Image correction for a charged defect at a SiO₂–SiC interface

A repeated charged defect interacts with its own copies and with the background that neutralises them. This guide derives the energy that must be added to remove those interactions. At each "Predict", cover the lines below it and answer first.

1. Premises and sign convention

The plane z = 0 separates two half-spaces, SiC with relative permittivity ε₁ and oxide with ε₂. Both are linear, isotropic and uniform. Point charges q lie in this plane on a square lattice of period L. A uniform sheet of charge density −q/L² lies in the same plane, so each cell is neutral.

Let U(L) be the electrostatic energy per cell, without the energy of each point charge in its own field. To define that subtraction, spread q over a small disc, subtract the disc's own energy, which does not depend on L, and let the disc radius go to zero. An isolated charge then has U = 0. The correction is defined by

E(isolated) = E(periodic) + E_corr, so E_corr = −U(L).

2. One charge in the interface

Predict: which single permittivity enters the potential of a charge lying exactly in the plane?

Try φ = q/(4πε₀ε̄r), with ε̄ still unknown. This φ satisfies Laplace's equation away from the charge and is continuous at z = 0. Its field is radial, so it has no z component in the plane away from the charge. The normal displacement is therefore zero on both sides, as the boundary condition permits.

Gauss's law fixes ε̄. Each half of a sphere around the charge has area 2πr², so

q = ε₀(ε₁ + ε₂) · 2πr² · q/(4πε₀ε̄r²) = q(ε₁ + ε₂)/(2ε̄).

Hence ε̄ = (ε₁ + ε₂)/2. The decaying solution is unique, so this is the potential, with the polarisation of both media included. By superposition, every charge element in the plane acts through the same ε̄.

3. A lattice sum that converges

Measure lengths in units of L and potentials in units of q/(4πε₀ε̄L). Group each point charge with the unit square of sheet centred on it. The potential of this neutral group at a point r of the plane is

P(r) = 1/|r| − ∫_cell d²u /|r + u|.

Predict: how fast does P fall off with distance?

Use the Gaussian integral

1/r = (1/√π) ∫₀^∞ dt t^(−1/2) exp(−r²t).

At fixed t, expand exp(−|r + u|²t) about u = 0. The term linear in u integrates to zero over the symmetric cell. The second derivative of the Gaussian along any direction is at most (2t + 4t²r²)exp(−r²t) in magnitude. For |r| ≥ 1, the distance |r + u| lies between b|r| and (2 − b)|r|, where b = 1 − 1/√2. Since |u|² ≤ 1/2, the difference of the two Gaussian terms is bounded by

¼[2t + 4(2 − b)²r²t²] exp(−b²r²t).

Multiply by t^(−1/2) and integrate, with t = x/r². Both terms give a constant times 1/r³. This bound is summable over a two-dimensional lattice and integrable over the plane outside |r| = 1. Inside, the two Gaussian terms integrate to 1/|r| and ∫_cell d²u/|r + u|, which are integrable in two dimensions. Sums and integrals may therefore be interchanged with the t integral.

4. The energy of the sheet

The energy per cell is half the sum of charge times potential:

U = ½[q φ′(0) + (−q/L²) ∫_cell φ d²r].

Here φ′(0) is the potential at a lattice site without that site's own point charge, and φ is the full potential.

Predict: what does the sheet term contribute?

The integral of the full lattice potential over one cell equals the integral of a single P over the whole plane. At fixed t, the point charge contributes ∫ exp(−r²t) d²r = π/t. The unit square of sheet contributes −π/t, because shifting a Gaussian leaves its plane integral unchanged. The sum is zero for every t, so the sheet term vanishes. Writing S for φ′(0) in the chosen units,

U = q²S/(8πε₀ε̄L).

5. The site potential as one integral

Sum the Gaussian terms over all groups, leaving out the point charge at the origin. The squares of sheet together cover the plane, so

S = (1/√π) ∫₀^∞ dt t^(−1/2) [Σ′ exp(−n²t) − π/t].

Here n = (n₁, n₂) runs over pairs of integers, n² = n₁² + n₂², and the prime omits (0, 0). Put t = πs and define

ϑ(s) = Σ exp(−πm²s), summed over all integers m.

The double sum factorises into ϑ², and the prefactors combine to one:

S = ∫₀^∞ ds s^(−1/2) [ϑ(s)² − 1 − 1/s].

Predict: the series for ϑ converges slowly at small s. Which identity exchanges small s for large s?

Poisson summation of a Gaussian gives ϑ(s) = s^(−1/2) ϑ(1/s) for s > 0. Split the integral at s = 1 and define

A = ∫₁^∞ ds s^(−1/2) [ϑ(s)² − 1].

The upper part is

A − ∫₁^∞ s^(−3/2) ds = A − 2.

In the lower part, replace ϑ(s)² by ϑ(1/s)²/s:

∫₀¹ ds {s^(−3/2)[ϑ(1/s)² − 1] − s^(−1/2)}.

With v = 1/s, ds = −dv/v² and s^(−3/2) = v^(3/2), the first term becomes ∫₁^∞ dv v^(−1/2)[ϑ(v)² − 1] = A. The second term gives −2. Therefore

S = 2(A − 2).

6. The number

Predict: which function results when A is integrated term by term?

Each term is positive, so the exchange of sum and integral is allowed. The substitution s = y² gives

∫₁^∞ ds s^(−1/2) exp(−πn²s) = 2∫₁^∞ dy exp(−πn²y²) = erfc(√π|n|)/|n|.

Hence A = Σ′ erfc(√π|n|)/|n|. Define C = −S/2, so that

C = 2 − Σ′ erfc(√π|n|)/|n|.

The four sites at distance 1 contribute 0.04876 to the sum, and the four at distance √2 contribute 0.00111. All sites with |n₁| and |n₂| up to 5 give A = 0.049868.

The rest can be bounded. Since erfc(x) ≤ exp(−x²) for x ≥ 0 and 1/|n| ≤ 1, the omitted terms total at most 4ϑ(1) Σ exp(−πm²), with m running from 6 upwards. This bound is 3.3 × 10⁻⁴⁹. Thus

C = 1.950.

7. The result

Predict: is E_corr positive or negative?

From E_corr = −U and C = −S/2,

E_corr = +C q²/(4πε₀ε̄L), with C = 1.950 and ε̄ = (ε₁ + ε₂)/2.

The sign is positive for either sign of q, because q enters squared. The periodic energy lies below the isolated one, and the difference vanishes as 1/L when L grows. The result holds for point charges and a neutralising sheet in the plane between two uniform, semi-infinite dielectrics.

8. Illustration: a doubly negative carbon cluster

Represent the cluster by a point charge q = −2e in the interface, repeated with L = 2.5 nm. The neutralising sheet carries −q per cell. Take assumed relative permittivities ε₁ = 10 for the SiC side and ε₂ = 4 for the oxide side. Their mean is ε̄ = 7.0.

With e²/(4πε₀) = 1.440 eV nm and q² = 4e²,

E_corr = C q²/(4πε₀ε̄L) = 0.642 eV.

In this model, 0.642 eV must be added to the periodic energy per cell to obtain the energy of the isolated doubly negative cluster.

L varies along the horizontal axis, and the curves show E_corr for q = −2e and q = −e, with ε₁ = 10 and ε₂ = 4 held fixed. Both fall only as 1/L, so a larger cell removes the error slowly: for the doubly negative cluster the correction is still 0.160 eV at L = 10 nm.

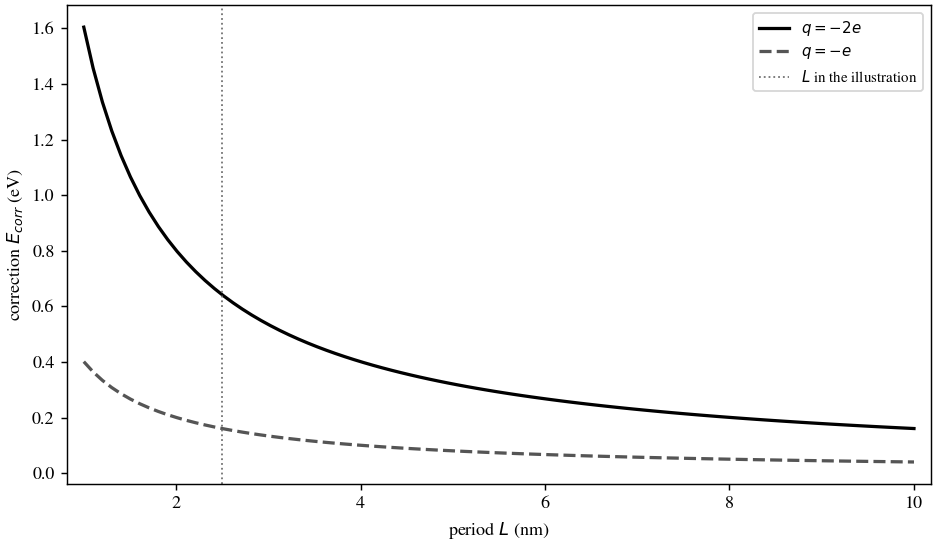

